Vibrational autoionisation: the width and the Δv = −1 propensity rule

A Rydberg level built on a vibrationally excited ion core can lie above a lower vibrational level of the same ion. It then decays by handing vibrational energy to the outer electron, which escapes. We derive the width of such a level from the dependence of the quantum defect on the nuclear coordinate.

1. Premises and conventions

(a) The core is a singly charged ion in one non-degenerate electronic state. It has one harmonic vibration, with displacement Q from equilibrium, reduced mass m and angular frequency ω. Rotation, spin, other vibrations, dissociation and radiation are left out of the model.

(b) Beyond a radius r₀ the outer electron moves in a pure Coulomb field and is not coupled to Q. It occupies one partial wave, of angular momentum l. Section 6 extends this to two partial waves.

(c) Inside r₀ the nuclei are treated as clamped while the electron passes. The effect of this region is described by a quantum defect μ(Q). Both μ(Q) and the Coulomb functions near r₀ are taken to be independent of energy over the vibrational levels involved.

(d) The function μ(Q) is smooth and changes little over the vibrational amplitude. We write

μ(Q) = μ₀ + μ′Q + ½μ″Q² + …,

with cos πμ₀ ≠ 0, and keep the leading non-vanishing order of each width.

(e) The decaying level is isolated: when the Q dependence of μ is switched off, it coincides with no Rydberg level built on another vibrational state and with no threshold.

The real oscillator functions are χ_j(Q) = ⟨Q|j⟩. In terms of the ladder operators b and b†,

Q = q(b + b†),  q² = ħ/(2mω).  (1)

Since b|j⟩ = √j |j−1⟩,

⟨j−1|Q|j⟩ = q√j,  ⟨j−2|Q²|j⟩ = q²√[j(j−1)].  (2)

Each factor Q changes j by one unit, so ⟨j′|Qᵖ|j⟩ vanishes for p < |j − j′|. A term is said to be of order p when it carries the factor qᵖ at fixed channel energies.

The total energy E is measured from the vibrational ground level of the ion. In channel j the core is in the state χ_j and the electron has the energy ε_j = E − jħω. The channel is open if ε_j > 0. Otherwise it is closed, and its effective quantum number ν_j is defined by

ε_j = −Ry/ν_j²,  (3)

where Ry is the Rydberg energy. The time dependence is exp(−iEt/ħ). A decaying state has the complex energy E_r − iΓ/2, so that Γ is the full width at half maximum and ħ/Γ is the lifetime.

We use the energy-normalised regular and irregular radial Coulomb functions f and g, with their standard forms at large r. In an open channel

f → A sin θ,  g → −A cos θ,  (4)

where θ is the Coulomb phase, which increases with r, and the amplitude A gives the wave A exp(iθ) the same flux in every channel. In a closed channel the exponentially growing parts are

f → u sin β,  g → −u cos β,  β = π(ν_j − l),  (5)

with one growing function u(r) common to both.

2. The reaction matrix

At fixed Q, the quantum defect is defined by the statement that the solution regular at the origin continues beyond r₀ as f − g tan πμ(Q). By (5) its growing part is proportional to sin(β + πμ). This vanishes when the effective quantum number equals n − μ with integer n, which is the Rydberg formula.

By premise (c), the product of this electronic solution and a vibrational function χ_j′ solves the full problem near r₀. We expand the product in the complete set of the χ_j:

χ_j′(Q)[f − g tan πμ(Q)] = Σ_j χ_j(Q)[f δ_jj′ − g K(j,j′)],

K(j,j′) = ∫ χ_j(Q) tan[πμ(Q)] χ_j′(Q) dQ.  (6)

Premise (c) also allows f and g in the j-th term to be replaced by the functions f_j and g_j of energy ε_j. By premise (b) each term then continues outwards independently of the others. The real symmetric matrix K thus contains all the coupling between electron and vibration.

The integral (6) is understood term by term in the Taylor series of its tangent about Q = 0. With the abbreviation t = tan πμ₀, which we use from here on,

tan πμ(Q) = t + π(1 + t²)μ′Q + π(1 + t²)(½μ″ + πtμ′²)Q² + ….  (7)

At order zero K is t times the unit matrix. By the rule that follows (2), the element K(j,j′) is at least of order |j − j′|. The diagonal elements have no first-order term, because ⟨j|Q|j⟩ = 0.

3. The width of an isolated level

A general superposition of the solutions just found, with coefficients a_j, is

Ψ = Σ_j χ_j(Q)[f_j a_j − g_j (Ka)_j].

A decaying state has no growing part in any closed channel and no incoming wave in any open channel. In a closed channel, (5) gives the condition a_j sin β + (Ka)_j cos β = 0, and tan β = tan πν_j because l is an integer. In an open channel, (4) turns the bracket into A[a_j sin θ + (Ka)_j cos θ]. The coefficient of exp(−iθ) is A[i a_j + (Ka)_j]/2, and it must vanish. The two conditions combine into

(K + T)a = 0,  (8)

where T is diagonal, with T_j = tan πν_j for closed channels and T_j = i for open ones. The wave that remains in an open channel is −i a_j A exp(iθ), so the outgoing flux there is proportional to |a_j|².

Consider a level of the closed channel v, and write ν for ν_v. Set a_v = 1 and collect the other coefficients in a vector x. Let κ be the real vector of the elements K(j,v) with j ≠ v, and let M be the matrix K + T without row and column v. Equation (8) separates into

Mx = −κ,  tan πν + K_eff = 0,  K_eff = K(v,v) + κᵀx.  (9)

At order zero κ vanishes and tan πν = −t, so ν = n − μ₀. At this order M is diagonal. Its entries are t + i in the open channels and

t + tan πν_j = sin π(ν_j + μ₀)/(cos πμ₀ cos πν_j)

in the closed ones, and the latter differ from zero by premise (e). Hence M can be inverted, x is of first order, and K_eff − t is of second order.

The imaginary part of K_eff at real E follows without solving for x. Since κ is real, κᵀ = κ† = −x†M†, and therefore κᵀx = −x†M†x. The matrix M is a real symmetric matrix plus i on the diagonal places of the open channels. The real symmetric part contributes a real number to x†M†x, which leaves

Im K_eff = Σ_open |a_j|².  (10)

Now linearise the second of equations (9) about the real root of tan πν + Re K_eff = 0. This root differs from n − μ₀ in second order. The slope of the left side with respect to ν is π(1 + tan² πν) = π(1 + t²), again up to second-order terms. To leading order, then,

Im ν = −Im K_eff/[π(1 + t²)].

From E = vħω − Ry/ν² we have dE/dν = 2Ry/ν³, which is the level spacing of the series. With Γ = −2 Im E and (10),

Γ = (2/π)(2Ry/ν³) Σ_open |a_j|²/(1 + t²).  (11)

Here and below ν stands for n − μ₀. Each term of the sum is proportional to the flux in one channel. The term j = v − k is therefore the partial width Γ_k for decay with Δv = −k.

4. Decay by one quantum

Suppose that channel v − 1 is open. At first order, row v − 1 of Mx = −κ reads

(t + i)a_{v−1} = −K(v−1,v),

and (7) gives K(v−1,v) = π(1 + t²)μ′⟨v−1|Q|v⟩. Since |t + i|² = 1 + t²,

|a_{v−1}|² = π²(1 + t²)μ′²⟨v−1|Q|v⟩².

On insertion into (11) the factors 1 + t² cancel. With (1) and (2) the result is

Γ₁ = 2π(2Ry/ν³)(dμ/dQ)²⟨v−1|Q|v⟩²,  ⟨v−1|Q|v⟩² = vħ/(2mω),  (12)

where the derivative is taken at Q = 0. This is the vibrational autoionisation width under premises (a) to (e). It grows in proportion to v and falls as ν⁻³ along a series. It depends on μ₀ through ν alone.

With the dimensionless coupling

λ = πμ′q,

equation (12) becomes Γ₁ = (2/π)vλ²(2Ry/ν³). The leading-order width of an isolated level is thus the fraction (2/π)vλ² of the level spacing.

5. Decay by several quanta and the propensity rule

Solve Mx = −κ by iteration about the diagonal of M. The amplitude a_{v−k} then appears as a sum over chains of channels that lead from v to v − k. Each link from j to j′ contributes an element K(j′,j), of order at least |j − j′|, and each channel reached contributes a denominator of order zero. The lengths of the links add up to at least k. Consequently a_{v−k} is at least of order k, and Γ_k is at least of order 2k.

This is the propensity rule. If μ′ ≠ 0 and channel v − 1 is open, Δv = −1 is the one decay whose width is of second order, and each further quantum costs at least another factor q².

Energy conservation can exclude the favoured decay. The electron leaves in channel v − k with the energy

ε_{v−k} = kħω − Ry/ν²,

which must be positive. If the binding energy Ry/ν² exceeds (k − 1)ħω, at least k quanta must be given up. The smallest allowed k is fixed by

(k − 1)ħω < Ry/ν² < kħω,  (13)

and the channel Δv = −k is open for ν > N_k, where

N_k = √[Ry/(kħω)].  (14)

If the k of (13) exceeds v, no channel is open and the level does not autoionise.

We work out k = 2, with channel v − 2 open. Two chains contribute at second order, the direct link and the path through v − 1:

a_{v−1} = −K(v−1,v)/(t + T_{v−1}),

a_{v−2} = −[K(v−2,v) + K(v−2,v−1)a_{v−1}]/(t + i).

From (2) and (7),

K(v−2,v) = π(1 + t²)(½μ″ + πtμ′²) q²√[v(v−1)],

K(v−2,v−1)K(v−1,v) = π²(1 + t²)²μ′² q²√[v(v−1)].

Substitution gives

a_{v−2} = −π(1 + t²) q²√[v(v−1)] (½μ″ + πμ′²D)/(t + i),

where D = t − (1 + t²)/(t + T_{v−1}). By (11),

Γ₂ = 2π(2Ry/ν³) v(v−1) q⁴ |½μ″ + πμ′²D|².  (15)

The second-order amplitude contains the curvature of μ and the square of its slope, so a quantum defect linear in Q also produces Δv = −2 decay.

If channel v − 1 is open, T_{v−1} = i. Because 1 + t² = (t + i)(t − i), we find D = i. For a linear quantum defect, the ratio of (15) to (12) is then

Γ₂/Γ₁ = (v − 1)λ².  (16)

If channel v − 1 is closed, T_{v−1} = tan πν_{v−1}, and the addition theorem of the tangent gives

D = −cot π(ν_{v−1} + μ₀),  1/ν_{v−1}² = 1/ν² − ħω/Ry.  (17)

The forced two-quantum width then depends on where the level lies among those of the series built on v − 1. The poles of D are the coincidences excluded by premise (e).

6. An umbrella mode about a planar core

Let the core be planar at equilibrium, and let Q be its out-of-plane umbrella coordinate. Reflection in the plane sends Q to −Q and multiplies an electronic partial wave by its parity η = ±1. With several partial waves μ(Q) is a real symmetric matrix, and tan πμ in (6) is the corresponding matrix function. Invariance of the Hamiltonian under the reflection requires

μ_αγ(−Q) = η_α η_γ μ_αγ(Q)

for any two partial waves α and γ. Every diagonal element is even in Q and has zero slope at Q = 0. For a single partial wave, (12) therefore vanishes. A term linear in Q is allowed between waves of opposite parity.

Take an even wave e, such as an s wave, and an odd wave o, such as the p wave directed along the normal to the plane. To first order in Q,

μ_ee = μ_e,  μ_oo = μ_o,  μ_eo = μ_oe = μ′Q,  (18)

and we require cos πμ_e and cos πμ_o to be non-zero. The function χ_j has parity (−1)ʲ, so η(−1)ʲ is conserved. A level of the channel (e, v) is coupled within the chain …, (e, v−2), (o, v−1), (e, v), (o, v+1), …. This chain has one channel for each j, and the argument of Section 3 carries over. The t in (11) becomes tan πμ_e, and the t in the denominator of a_{v−1} becomes tan πμ_o.

A function F of a symmetric 2 × 2 matrix with eigenvalues μ₊ and μ₋ equals the linear function of that matrix which takes the values F(μ₊) and F(μ₋) at the eigenvalues. Its off-diagonal element is therefore μ′Q[F(μ₊) − F(μ₋)]/(μ₊ − μ₋). At Q = 0 the eigenvalues are μ_e and μ_o. With δ = μ_e − μ_o, the first-order coupling is

K(v−1,v) = μ′q√v (tan πμ_e − tan πμ_o)/δ = μ′q√v sin πδ/(δ cos πμ_e cos πμ_o).

In (11) the square of this element is multiplied by cos² πμ_e cos² πμ_o. The cosines cancel, and

Γ₁ = 2π(2Ry/ν³) μ′² [vħ/(2mω)] [sin πδ/(πδ)]².  (19)

Unless δ is a non-zero integer, the Δv = −1 rule thus holds for the umbrella mode, with μ′ the slope of the off-diagonal quantum defect, and the electron changes its reflection parity as it leaves.

For μ_e = μ_o = μ₀ the last factor of (19) is 1. If in addition (18) has no higher terms in Q, the matrix μ(Q) is μ₀ times the unit matrix plus μ′Q times the matrix that exchanges e and o. Within the chain, every power of this second term has the same elements as the same power of the scalar μ′Q. Under these two conditions, equations (12) to (17) apply unchanged, with μ″ = 0.

7. Numerical illustration: a model of the NH₃ umbrella levels

We assume a planar, harmonic NH₃⁺ core, with Q the distance of the nitrogen atom from the plane of the three hydrogen atoms. The hydrogen atoms move together along the normal, so that m = 3m_H m_N/(3m_H + m_N). With m_H = 1.008 amu and m_N = 14.007 amu, this is m = 2.49 amu.

The assumed parameters are a vibrational quantum ħω = 110 meV, equal quantum defects μ_e = μ_o = 0.1, and an off-diagonal slope μ′ = 0.2 Å⁻¹, with no higher terms in (18). All results below belong to this model. Equation (1) gives q = 0.0874 Å, and hence λ = 0.0549.

Consider the even series built on v = 2. From (14), N₁ = 11.12 and N₂ = 7.86. Levels with n ≥ 12 can decay with Δv = −1. Those with n = 8 to 11 are forced to decay with Δv = −2, and those with n ≤ 7 lie below the lowest threshold.

The table lists four levels for which the adjacent closed channels satisfy |sin π(ν_j + μ₀)| > 1/2. The width for n = 8 comes from (15) and (17), with ν_{v−1} = 11.22 and D = −0.618. The other widths come from (12).

n | ν | Ry/ν² (meV) | Δv | electron energy (meV) | Γ (meV) | ħ/Γ (ps)
8 | 7.9 | 218.0 | −2 | 2.0 | 2.44 × 10⁻⁴ | 2690
12 | 11.9 | 96.1 | −1 | 13.9 | 0.0620 | 10.6
16 | 15.9 | 53.8 | −1 | 56.2 | 0.0260 | 25.3
20 | 19.9 | 34.4 | −1 | 75.6 | 0.0133 | 49.6

To measure the effect of higher orders, we solve (9) for complex ν without linearising it. We use the six lowest vibrational states and form K from the matrix of Q in that basis, with the series (7) carried to fourth order. The widths are then 0.0621 meV for n = 12 and 2.34 × 10⁻⁴ meV for n = 8. They are 1.001 and 0.956 times the leading-order values.

For the three levels that can lose one quantum, the width is 0.00384 of the level spacing, and by (16) the branching ratio Γ₂/Γ₁ is 0.00302. The factor ν⁻³ alone would make the level n = 8 broader than the level n = 12 by a factor of 3.42. Because its one-quantum channel is closed, it is instead narrower by a factor of 254.

The plot below shows the four tabulated widths against ν, together with Γ₁ from (12) and Γ₂ from (15) with |D| = 1, for v = 2, ħω = 110 meV and λ = 0.0549. For ν > N₁ the curves are the two partial widths, which fall as ν⁻³ in the fixed ratio (16); for smaller ν they only continue this law. The level n = 8 lies between N₂ and N₁, where only Δv = −2 is open, and its width is D² = 0.382 times the value on the lower curve.

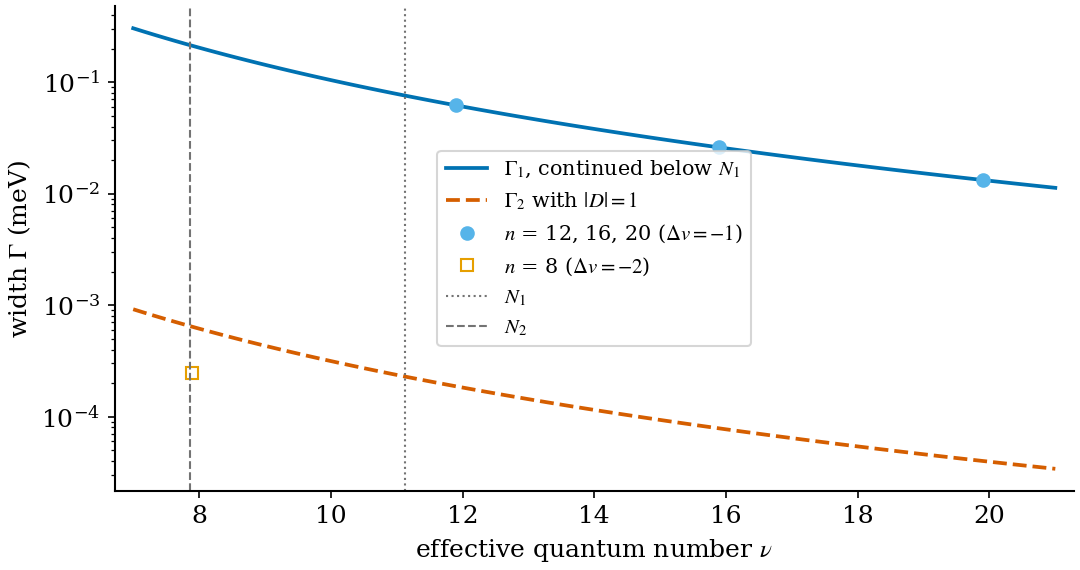

